One- and two-orbital entropies from density matrices, and their bounds

1. Premises and conventions

Take a finite set of orthonormal spatial orbitals. Their operators a†_iσ and a_iσ (σ = ↑, ↓) obey the fermionic anticommutation relations, and n̂_iσ = a†_iσ a_iσ. Let |Ψ⟩ be a normalized state with definite electron number N and definite spin projection M, spin being measured in units of ħ. Brackets ⟨…⟩ denote expectation values in |Ψ⟩. Nothing is assumed about the Hamiltonian or the total spin, so the general results hold for any configuration-interaction vector or matrix product state with these quantum numbers.

One orbital has four states, |0⟩, |↑⟩, |↓⟩ and |2⟩, created from the vacuum by 1, a†_i↑, a†_i↓ and a†_i↑ a†_i↓. The entropy of a density matrix ρ with eigenvalues w_k is

S(ρ) = −Tr ρ ln ρ = −Σ_k w_k ln w_k,   (1)

with 0 ln 0 = 0. Since 0 ≤ w_k ≤ 1, no term is negative. Thus S ≥ 0, with equality precisely when one eigenvalue is 1.

2. The density matrix of a set of orbitals

Divide the orbitals into a set A and the rest R. Creation operators anticommute, so their order must be fixed: those of A stand to the left of those of R, and within an orbital ↑ stands before ↓. Bringing a determinant into this order multiplies its coefficient by the sign of the permutation. Then

|Ψ⟩ = Σ_μξ C_μξ A†_μ R†_ξ |vac⟩,   (2)

where A†_μ and R†_ξ are the ordered strings that create the occupation patterns μ of A and ξ of R. These basis vectors are orthonormal, and we identify them with the products |μ⟩ ⊗ |ξ⟩. Tracing |Ψ⟩⟨Ψ| over R gives

ρ_A = C C†,   ⟨ν|ρ_A|μ⟩ = Σ_ξ C_νξ C*_μξ.   (3)

This matrix is Hermitian and positive semidefinite, and its trace is ⟨Ψ|Ψ⟩ = 1.

A nonzero term in (3) requires both μ and ν to complete the same pattern ξ to the totals N and M. The two patterns must then have the same electron number n and the same spin projection m. Hence the selection rule

⟨ν|ρ_A|μ⟩ = 0 unless n_μ = n_ν and m_μ = m_ν.   (4)

To express the surviving elements as expectation values, let P = ∏_p (1 − n̂_p), with p running over the spin orbitals of A. This operator projects on states in which A is empty. Define

X_μν = A†_μ P A_ν,   (5)

where A_ν is the adjoint of A†_ν, and apply it to a basis vector A†_κ R†_ξ |vac⟩. If ν contains a spin orbital that κ lacks, A_ν gives zero. If κ contains one that ν lacks, P gives zero. If κ = ν, the string A_ν removes A†_ν with a plus sign, and A†_μ takes its place. Therefore X_μν = |μ⟩⟨ν| ⊗ 1, and comparison with (3) gives

⟨ν|ρ_A|μ⟩ = ⟨X_μν⟩.   (6)

For a single spin orbital, a†(1 − n̂) = a†, (1 − n̂)a = a and a†(1 − n̂)a = n̂. Up to a reordering sign, X_μν is thus a product of one factor for each spin orbital p of A:

1 − n̂_p if p is empty in both μ and ν,
n̂_p if p is occupied in both,
a†_p if p is occupied in μ and empty in ν,
a_p if p is empty in μ and occupied in ν.

For μ = ν the sign is positive, since X_μμ is a projector.

3. One orbital

Let A be the orbital i. Its four states have (n, m) = (0, 0), (1, 1/2), (1, −1/2) and (2, 0). These labels all differ, so by (4) the matrix ρ_i is diagonal. Write

n↑ = ⟨n̂_i↑⟩,   n↓ = ⟨n̂_i↓⟩,   d = ⟨n̂_i↑ n̂_i↓⟩.

Equation (6) gives the eigenvalues

w_0 = ⟨(1 − n̂_i↑)(1 − n̂_i↓)⟩ = 1 − n↑ − n↓ + d,
w_↑ = ⟨n̂_i↑ (1 − n̂_i↓)⟩ = n↑ − d,
w_↓ = ⟨(1 − n̂_i↑) n̂_i↓⟩ = n↓ − d,
w_2 = ⟨n̂_i↑ n̂_i↓⟩ = d.   (7)

They sum to 1, and their non-negativity confines d to the range

max(0, n↑ + n↓ − 1) ≤ d ≤ min(n↑, n↓).

The one-orbital entropy is s_i = S(ρ_i), that is, (1) evaluated with the four numbers (7).

We call the expectation value of k creation operators followed by k annihilation operators an element of the k-particle reduced density matrix, or k-RDM. A product of number operators of k different spin orbitals can be put in this form; for example, d = ⟨a†_i↑ a†_i↓ a_i↓ a_i↑⟩. Thus s_i follows from two elements of the 1-RDM and one element of the 2-RDM.

4. Two orbitals

Let A consist of i and j, in this order, with 16 states |κ,λ⟩. By (4), ρ_ij falls into nine blocks:

n | m | states | size
0 | 0 | |0,0⟩ | 1
1 | +1/2 | |↑,0⟩, |0,↑⟩ | 2
1 | −1/2 | |↓,0⟩, |0,↓⟩ | 2
2 | +1 | |↑,↑⟩ | 1
2 | 0 | |2,0⟩, |↑,↓⟩, |↓,↑⟩, |0,2⟩ | 4
2 | −1 | |↓,↓⟩ | 1
3 | +1/2 | |2,↑⟩, |↑,2⟩ | 2
3 | −1/2 | |2,↓⟩, |↓,2⟩ | 2
4 | 0 | |2,2⟩ | 1

At most 4·1² + 4·2² + 4² = 36 elements are nonzero. The two-orbital entropy s_ij = S(ρ_ij) follows from the eigenvalues of these blocks.

Number the spin orbitals i↑, i↓, j↑, j↓ as 1, 2, 3, 4. Within a block μ and ν have equal electron numbers, so X_μν contains equally many unpaired creation and annihilation operators, say ℓ of each. The remaining 4 − 2ℓ spin orbitals each contribute n̂_p or 1 − n̂_p. On multiplying out, the highest particle rank is ℓ + (4 − 2ℓ) = 4 − ℓ. There are three cases.

For ℓ = 0 we have the 16 diagonal elements. With Q = ⟨n̂_1 n̂_2 n̂_3 n̂_4⟩, two of them are

⟨2,2|ρ_ij|2,2⟩ = Q,
⟨0,0|ρ_ij|0,0⟩ = 1 − Σ_p ⟨n̂_p⟩ + Σ_(p<q) ⟨n̂_p n̂_q⟩ − Σ_(p<q<r) ⟨n̂_p n̂_q n̂_r⟩ + Q.   (8)

Each empty spin orbital supplies a minus sign, so every diagonal element contains the same 4-RDM element Q, with coefficient (−1)ⁿ.

For ℓ = 1 an electron moves between the orbitals with its spin unchanged. Two spins, two directions and four patterns of the other two spin orbitals make 16 elements, which reach the 3-RDM. For example, (5) gives

⟨0,↑|ρ_ij|↑,0⟩ = ⟨a†_1 a_3 (1 − n̂_2)(1 − n̂_4)⟩.   (9)

For ℓ = 2 there remain four elements of the 2-RDM, namely the spin exchange and the pair transfer

⟨↓,↑|ρ_ij|↑,↓⟩ = ⟨a†_1 a†_4 a_3 a_2⟩,
⟨0,2|ρ_ij|2,0⟩ = ⟨a†_1 a†_2 a_4 a_3⟩,   (10)

and their complex conjugates. The matrix ρ_ij therefore needs selected elements of the 1-, 2- and 3-RDM and a single element of the 4-RDM, all with indices on i and j.

The bounds below use the partial traces of ρ_ij. Summing (3) over the state of j gives Tr_j ρ_ij = ρ_i directly. The matrix Tr_i ρ_ij is diagonal by the argument that led to (4). Its entries are the probabilities of the four states of j, which are sums of squared moduli and do not depend on reordering signs. Hence Tr_i ρ_ij = ρ_j.

5. Three properties of the entropy

The first two properties follow from Klein's inequality. Let ρ and ω be density matrices on one space, with eigenvalues p_a and q_b and orthonormal eigenvectors |a⟩ and |b⟩. Assume that every null vector of ω is a null vector of ρ. The numbers W_ab = |⟨a|b⟩|² sum to 1 over either index. From ln y ≤ y − 1 with y = q/p we get p ln(p/q) ≥ p − q, which also holds for p = 0. Therefore

Tr ρ (ln ρ − ln ω) = Σ_ab W_ab p_a ln(p_a/q_b) ≥ Σ_ab W_ab (p_a − q_b) = 0.   (11)

Terms with q_b = 0 vanish on both sides, because the assumption makes W_ab p_a = 0 for them. Equality requires p_a = q_b wherever ⟨a|b⟩ ≠ 0. Then ⟨a|(ρ − ω)|b⟩ = (p_a − q_b)⟨a|b⟩ = 0 for all a and b, so ρ = ω.

Maximum entropy. In a space of dimension g, take for ω the unit matrix divided by g. Then (11) reads

S(ρ) ≤ ln g,   (12)

with equality precisely when all eigenvalues are 1/g.

Subadditivity. Let ρ_AB act on a tensor product and have the partial traces ρ_A and ρ_B, and take ω = ρ_A ⊗ ρ_B. If ρ_A u = 0, the non-negative numbers ⟨u⊗v|ρ_AB|u⊗v⟩ sum to zero over a basis v, so ρ_AB annihilates each u⊗v. The same holds with A and B exchanged, and the assumption on null vectors is met. Since ln ω = ln ρ_A ⊗ 1 + 1 ⊗ ln ρ_B on the support of ω, (11) becomes

S(ρ_AB) ≤ S(ρ_A) + S(ρ_B),   (13)

with equality precisely when ρ_AB = ρ_A ⊗ ρ_B.

Complementary parts of a pure state. For the state (2), tracing over A gives ρ_R = (C†C)ᵀ. If C C† u = w u with w > 0, then C†u is a nonzero eigenvector of C†C with the same eigenvalue, and C maps it back to w u. The two matrices thus share their nonzero eigenvalues with multiplicities, and

S(ρ_A) = S(ρ_R).   (14)

6. The bounds

Equation (12) with g = 4 gives

0 ≤ s_i ≤ ln 4.   (15)

By (7), the maximum requires n↑ = n↓ = 1/2 and d = 1/4. In the same way s_ij ≤ ln 16.

A sharper bound follows by applying (13) to the two spin orbitals of i, whose occupation probabilities are n↑ and n↓:

s_i ≤ η(n↑) + η(n↓),   η(y) = −y ln y − (1 − y) ln(1 − y).   (16)

Equality holds when the weights (7) factorize, that is, when d = n↑n↓.

Define the mutual information of two orbitals, with no prefactor, as

I_ij = s_i + s_j − s_ij.

Because ρ_i and ρ_j are the partial traces of ρ_ij, (13) gives I_ij ≥ 0.

For the upper bound, regard the coefficients in (2) as a normalized vector in the product of three spaces, those of i, j and R. Let ρ_iR and ρ_jR be its ordinary partial traces over j and over i. Equation (14), applied to each of the three ways of separating one factor from the other two, gives

S(ρ_R) = s_ij,   S(ρ_iR) = s_j,   S(ρ_jR) = s_i.

Subadditivity for the pairs (i, R) and (j, R) now reads

s_j ≤ s_i + s_ij,   s_i ≤ s_j + s_ij.

Together these are the Araki–Lieb inequality s_ij ≥ |s_i − s_j|. The first rearranges to I_ij ≤ 2s_i and the second to I_ij ≤ 2s_j. Hence

0 ≤ s_i + s_j − s_ij ≤ 2·min(s_i, s_j) ≤ 2 ln 4.   (17)

The lower bound is reached precisely when ρ_ij = ρ_i ⊗ ρ_j. The value 2s_i is reached precisely when ρ_iR = ρ_i ⊗ ρ_R. In particular, a pair in a pure state has s_ij = 0, s_i = s_j and I_ij = 2s_i. An orbital with s_i = 0 has zero mutual information with every other orbital.

The constants in (15) and (17) cannot be lowered. Two electrons in the normalized sum of the orbitals i and j form the determinant

(|2,0⟩ + |↑,↓⟩ − |↓,↑⟩ + |0,2⟩)/2.

All four weights (7) equal 1/4 and the pair is pure, so s_i = s_j = ln 4 and I_ij = 2 ln 4. In the basis of the sum and difference orbitals the same state is |2,0⟩, and all three entropies vanish. Orbital entropies therefore depend on the choice of orbitals as well as on the state.

7. Illustration: a model of the symmetric stretch of H₂O

Place four electrons in four orthonormal orbitals of equal energy: o₁ and o₂ on oxygen, and h₁ and h₂ on the hydrogens. Orbitals o_k and h_k form bond k. Both bonds have x times a reference length. The model Hamiltonian is

Ĥ = −t Σ_kσ (a†_(o_k σ) a_(h_k σ) + a†_(h_k σ) a_(o_k σ)) + U Σ_i n̂_i↑ n̂_i↓ − 2KŜ₁·Ŝ₂,
t = t₀ exp[−γ(x − 1)],   (18)

where Ŝ_k is the spin in o_k. We assume t₀ = 5 eV, γ = 1.5, U = 10 eV and K = 1 eV. All numbers below belong to this model.

For one bond, with o written before h, define

V = (|↑,↓⟩ − |↓,↑⟩)/√2,   D = (|2,0⟩ + |0,2⟩)/√2,
T₊ = |↑,↑⟩,   T₀ = (|↑,↓⟩ + |↓,↑⟩)/√2,   T₋ = |↓,↓⟩.

Hopping turns V into −2tD and D into −2tV, and it annihilates the triplets T. The repulsion is U in D and zero in the other four states. From the two bonds form the singlets

Φ₁ = VV,   Φ₂ = (VD + DV)/√2,   Φ₃ = DD,   Φ₄ = (T₀T₀ − T₊T₋ − T₋T₊)/√3.

The exchange term gives zero if either bond is in D. Within a bond, the spin operators of o give Ŝ_z V = T₀/2 and Ŝ_± V = ∓T_±/√2, so Ŝ₁·Ŝ₂ Φ₁ = (√3/4)Φ₄. Between triplet states the spin of o acts as half the bond spin. Two unit spins coupled to zero have the scalar product −2, so ⟨Φ₄|Ŝ₁·Ŝ₂|Φ₄⟩ = −1/2. Since Φ₁ and Φ₄ span the singlets of four singly occupied orbitals, the four functions are closed under Ĥ. The nonzero elements of its symmetric matrix are

H₁₂ = H₂₃ = −2√2 t,   H₁₄ = −(√3/2)K,   H₂₂ = U,   H₃₃ = 2U,   H₄₄ = K.   (19)

Let (c₁, c₂, c₃, c₄) be the real normalized eigenvector of lowest energy. At each finite x tabulated below, diagonalizing Ĥ among all 36 determinants with N = 4 and M = 0 gives the same lowest energy.

One orbital. A bond is in D with probability c₂²/2 + c₃², and a given orbital of it is then empty or doubly occupied with equal probability. All four orbitals thus have n↑ = n↓ = 1/2 and d = c₂²/4 + c₃²/2. By (7) their common entropy is

s = −2d ln d − (1 − 2d) ln(1/2 − d).   (20)

The bond pair o₁, h₁. Here C is the matrix of coefficients between the states of the two bonds. In the states V and D it has the rows (c₁, c₂/√2) and (c₂/√2, c₃), with eigenvalues

λ± = (c₁ + c₃)/2 ± √[(c₁ − c₃)²/4 + c₂²/2].

Each triplet state has a single coefficient, ±c₄/√3. By (3),

s_OH = −λ₊² ln λ₊² − λ₋² ln λ₋² − c₄² ln(c₄²/3).   (21)

The oxygen pair o₁, o₂. Each bond holds two electrons, so the traced hydrogen orbitals fix the electron number of each oxygen orbital. States that differ in these numbers, or in m, do not mix. Then Φ₃ supplies four eigenvalues c₃²/4, and Φ₂ supplies eight eigenvalues c₂²/8.

With both oxygen orbitals singly occupied, the projector on their triplet is 3/4 + Ŝ₁·Ŝ₂. In the basis Φ₁, Φ₄ it projects on the vector (√3/2, 1/2). The triplet and singlet weights are therefore

w_T = (√3 c₁ + c₄)²/4,   w_S = (c₁ − √3 c₄)²/4.

The total state is a singlet, so the pair density matrix commutes with spin rotations, and the three triplet states share w_T equally. Hence

s_OO = −c₃² ln(c₃²/4) − c₂² ln(c₂²/8) − w_T ln(w_T/3) − w_S ln w_S.   (22)

The two mutual informations are I_OH = 2s − s_OH and I_OO = 2s − s_OO. For x → ∞ the hopping vanishes, and the lowest eigenvector of (19) tends to (√3/2, 0, 0, 1/2). Then s = ln 2, the bond pair has the eigenvalues 3/4, 1/12, 1/12, 1/12, and w_T = 1. The limits are I_OH = (1/2) ln 3 and I_OO = ln(4/3).

Equations (19) to (22) give:

x | t (eV) | d | s | s_OH | s_OO | I_OH | I_OO | bound 2s
1 | 5 | 0.1375 | 1.2814 | 0.0180 | 2.5585 | 2.5447 | 0.0043 | 2.5628
1.5 | 2.36 | 0.0656 | 1.0818 | 0.1354 | 2.1211 | 2.0281 | 0.0424 | 2.1635
2 | 1.12 | 0.0181 | 0.8487 | 0.4968 | 1.5119 | 1.2006 | 0.1855 | 1.6975
3 | 0.249 | 0.0009 | 0.7057 | 0.8159 | 1.1256 | 0.5955 | 0.2858 | 1.4114
∞ | 0 | 0 | 0.6931 | 0.8370 | 1.0986 | 0.5493 | 0.2877 | 1.3863

Every row obeys (15) and (17). Down the table, s stays below ln 4 = 1.3863 and falls toward ln 2 as the empty and doubly occupied states lose their weight.

For K = 0 and t > 0 the lowest state would be a product of two bond states. It would reach both ends of (17), with I_OH = 2s and I_OO = 0. The exchange term moves both quantities into the interior by mixing in Φ₄, whose weight c₄² grows from 0.0022 at x = 1 to 1/4 at dissociation. Over this stretch I_OH falls from 99.3% to 39.6% of its upper bound, while I_OO rises from 0.0043 to 0.2877, the value for two oxygen spins in an unpolarized triplet.

Where between the two ends of (17) do the bond pair and the oxygen pair lie as the bonds stretch? The plot shows I_OH, I_OO and their common upper bound 2s against x, for t₀ = 5 eV, γ = 1.5, U = 10 eV and K = 1 eV. The bond pair starts just below the bound and falls away from it toward (1/2) ln 3, while the oxygen pair rises from nearly zero toward ln(4/3).

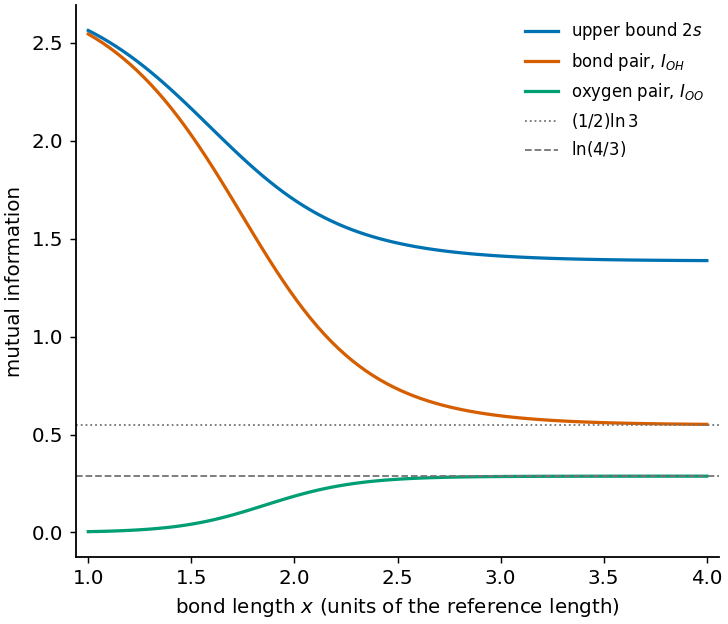

